# Thermionic-field emission from a single oscillator mode

A forward-biased Schottky contact on heavily doped n-type silicon passes electrons that are partly lifted by heat and partly tunnel. The current density is

$$J=J_s\,e^{qV/E_0},\qquad E_0=E_{00}\coth\frac{E_{00}}{kT}.$$

One harmonic oscillator yields this $E_0$ in closed form. The general supply integral then gives the same exponent and fixes the prefactor.

## Conventions and premises

- Energies are measured from the conduction band edge in the neutral bulk, where the Fermi level lies at $\xi$ (negative if it is below the edge).
- $\phi$ is the barrier height seen from the metal Fermi level, as an energy. $V>0$ is forward bias.
- The band bending is $E_b=\phi+\xi-qV$.
- Donors of density $N$ are fully ionised, and the depletion layer holds no mobile charge. Image-force lowering is left out.
- $J$ counts the flux from semiconductor to metal. The return flux is left out.
- Electrons that carry the current have Boltzmann occupation $e^{(\xi-E)/kT}$.

Let $y$ be the distance from the inner edge of the depletion layer towards the metal. With permittivity $\varepsilon_s$, Poisson's equation gives the band edge

$$U(y)=\frac{q^2N}{2\varepsilon_s}y^2=\frac12 m\omega^2y^2,\qquad \omega=\sqrt{\frac{q^2N}{m\varepsilon_s}}.$$

The contact sits at $y=W$, where $U(W)=E_b$. The tunnelling energy is half an oscillator quantum:

$$E_{00}=\frac{\hbar\omega}{2}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon_s}}.$$

## The one-mode model

Continue the parabola to all $y$. Motion normal to the contact is then one oscillator mode with levels $E_n=(2n+1)E_{00}$. Let the contact remove electrons at the rate $J=q\,v\,n(W)$, with an extraction speed $v$, while the density $n$ keeps its thermal value.

For $g$ equal isotropic valleys of mass $m$, summing the Boltzmann factor over transverse motion and spin gives $N_t=g\,mkT/(\pi\hbar^2)$ per area. Hence

$$n(W)=N_t\,e^{\xi/kT}\,C,\qquad C=\sum_{n=0}^{\infty}e^{-E_n/kT}|\psi_n(W)|^2 .$$

Write $a=E_{00}/kT$ and $u^2=m\omega W^2/\hbar=E_b/E_{00}$. The oscillator functions give

$$|\psi_n(W)|^2=\sqrt{\frac{m\omega}{\pi\hbar}}\;\frac{H_n(u)^2e^{-u^2}}{2^n n!}.$$

Mehler's formula, valid for $|r|<1$, is

$$\sum_{n=0}^{\infty}\frac{r^n H_n(u)^2}{2^n n!}=\frac{1}{\sqrt{1-r^2}}\exp\frac{2u^2r}{1+r}.$$

Setting $r=e^{-2a}$ and using $(1-r)/(1+r)=\tanh a$ gives

$$C=\sqrt{\frac{m\omega}{2\pi\hbar\sinh 2a}}\;e^{-u^2\tanh a}
=\sqrt{\frac{m\omega}{2\pi\hbar\sinh 2a}}\;e^{-E_b/E_0}.$$

Since $E_b$ falls by $qV$, a constant $v$ gives $J\propto e^{qV/E_0}$ with no further approximation within the model. In the density at the contact, $E_0$ takes the place that $kT$ has in the classical factor $e^{-U/kT}$. At fixed $E_{00}$, $E_0$ tends to $kT$ for $kT\gg E_{00}$ and to $E_{00}$ for $kT\ll E_{00}$.

Where does $E_0$ pass from its tunnelling limit to its thermal limit? The plot shows $E_0$ against $kT$, both in units of $E_{00}$, so that no other parameter enters. The curve lies above both limits and is farthest from the larger one where they cross, at $kT=E_{00}$, with $E_0$ there 1.31 times $E_{00}$.

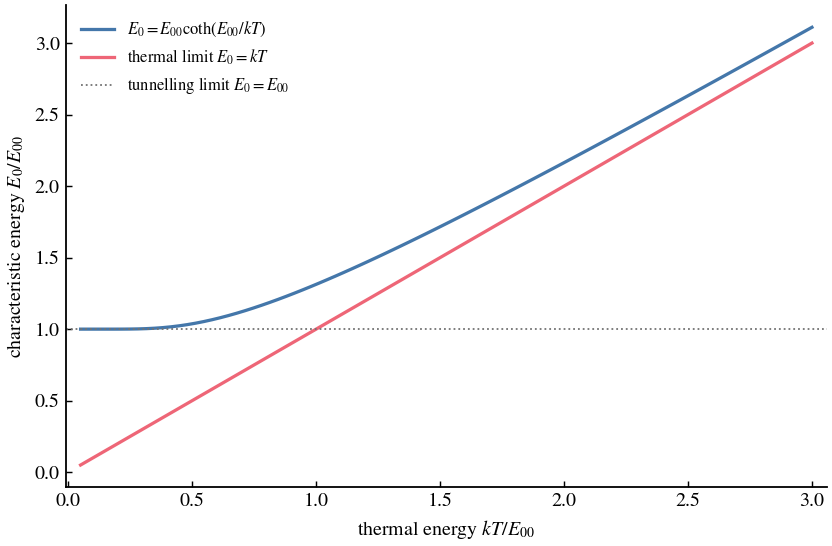

## Numbers for a model contact on n-silicon

Take $N=$ 10¹⁹ cm⁻³, $T=$ 300 K and $V=$ 0.1 V. The relative permittivity is the compiled value 11.7 (Ioffe Institute). The other parameters are assumed: $m=$ 0.3 electron masses, $g=$ 6 and $\phi=$ 0.5 eV. The results therefore belong to this model contact.

The bulk Fermi level follows from

$$N=N_c\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt z\,dz}{1+e^{z-\xi/kT}},\qquad N_c=2g\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2},$$

which gives $\xi=$ −19.7 meV.

| Quantity | Value |
|---|---|
| $E_{00}$ | 31.3 meV |
| $kT$ | 25.9 meV |
| $E_0$ | 37.4 meV |
| $E_b$ | 0.380 eV |
| $W$ | 7.01 nm |

The share of each level in the sum $C$ shows which electrons reach the contact:

| $n$ | $E_n$ (meV) | Share (%) |
|---|---|---|
| 0 | 31.3 | 13.8 |
| 1 | 94.0 | 29.7 |
| 2 | 157 | 29.4 |
| 3 | 219 | 17.6 |
| 4 | 282 | 7.1 |
| 5 | 345 | 2.0 |

Levels 1 to 3 together supply more than half. They lie above the bulk band edge and below the barrier top, so their electrons are both thermally excited and tunnelling.

## The general statement

Now let the energy $E$ of normal motion be continuous, as it is for electrons arriving from the bulk. Each transverse state carries a flux $dE/(2\pi\hbar)$, so

$$J=\frac{A^*T}{k}\,e^{\xi/kT}\int_0^{E_b}P(E)\,e^{-E/kT}\,dE,\qquad A^*=\frac{4\pi g\,q\,m k^2}{h^3}.$$

Take the WKB transmission $P=e^{-S}$ with unit prefactor, and set $E=E_b/\cosh^2\theta$. Integrating the decay constant from the turning point to the contact gives

$$S=\frac{2}{\hbar}\int\sqrt{2m(U-E)}\,dy=\frac{E_b}{E_{00}}\left(\tanh\theta-\frac{\theta}{\cosh^2\theta}\right).$$

The total exponent $F=E/kT+S$ has the derivative

$$\frac{dF}{dE}=\frac{a-\theta}{E_{00}}.$$

It vanishes at $\theta=a$, hence at

$$E_m=\frac{E_b}{\cosh^2a},\qquad F(E_m)=\frac{E_b}{E_{00}}\tanh a=\frac{E_b}{E_0}.$$

Differentiating once more gives the curvature at $E_m$:

$$F''=\frac{\cosh^2a}{2E_{00}E_b\tanh a}>0 .$$

The integrand therefore peaks at $E_m$. For $E_b/E_{00}\to\infty$ at fixed $a$, steepest descent replaces the integral by $e^{-F(E_m)}\sqrt{2\pi/F''}$. The result is

$$J_s=\frac{A^*T}{k}\,\frac{2\sqrt{\pi E_{00}E_b\tanh a}}{\cosh a}\,
\exp\!\left[\frac{\xi}{kT}-\frac{\phi+\xi}{E_0}\right].$$

For the model contact $E_m=$ 114 meV, between levels 1 and 2 of the oscillator. The Boltzmann factor $e^{(\xi-E_m)/kT}$ is 0.0057, small against one as the premise on occupation requires. Numerical integration of the same WKB supply integral gives 0.946 times the steepest-descent value.

## Comparing the two

**Exponent.** Both calculations give $e^{-E_b/E_0}$ with the same $E_0$.

**Prefactor.** The two currents agree completely if the extraction speed is

$$v=\sqrt{\frac{2(E_b-E_m)}{m}}=\sqrt{\frac{2E_b}{m}}\tanh a .$$

This is $\hbar\kappa/m$, where $\kappa$ is the decay constant at the contact for energy $E_m$. To check, use $A^*T/k=qN_t/(2\pi\hbar)$ and $\hbar\omega=2E_{00}$:

$$2\pi\hbar\,v\sqrt{\frac{m\omega}{2\pi\hbar\sinh2a}}=\frac{2\sqrt{\pi E_{00}E_b\tanh a}}{\cosh a}.$$

Here $v=$ 5.59 × 10⁷ cm/s, and both routes give $J=$ 2630 A/cm².

**Slope.** With constant $v$, the mode model has $d\ln J/d(qV)=1/E_0$. In the general formula $J_s$ contains $\sqrt{E_b}$, so

$$\frac{d\ln J}{d(qV)}=\frac1{E_0}-\frac1{2E_b}.$$

Raising the bias by a further 0.05 V multiplies the current by 3.80 in the model with constant $v$, and by 3.54 in the general formula. An $E_0$ extracted from a plot of $\ln J$ against $V$ should therefore use $\ln(J/\sqrt{E_b})$, whose slope with respect to $qV$ is $1/E_0$.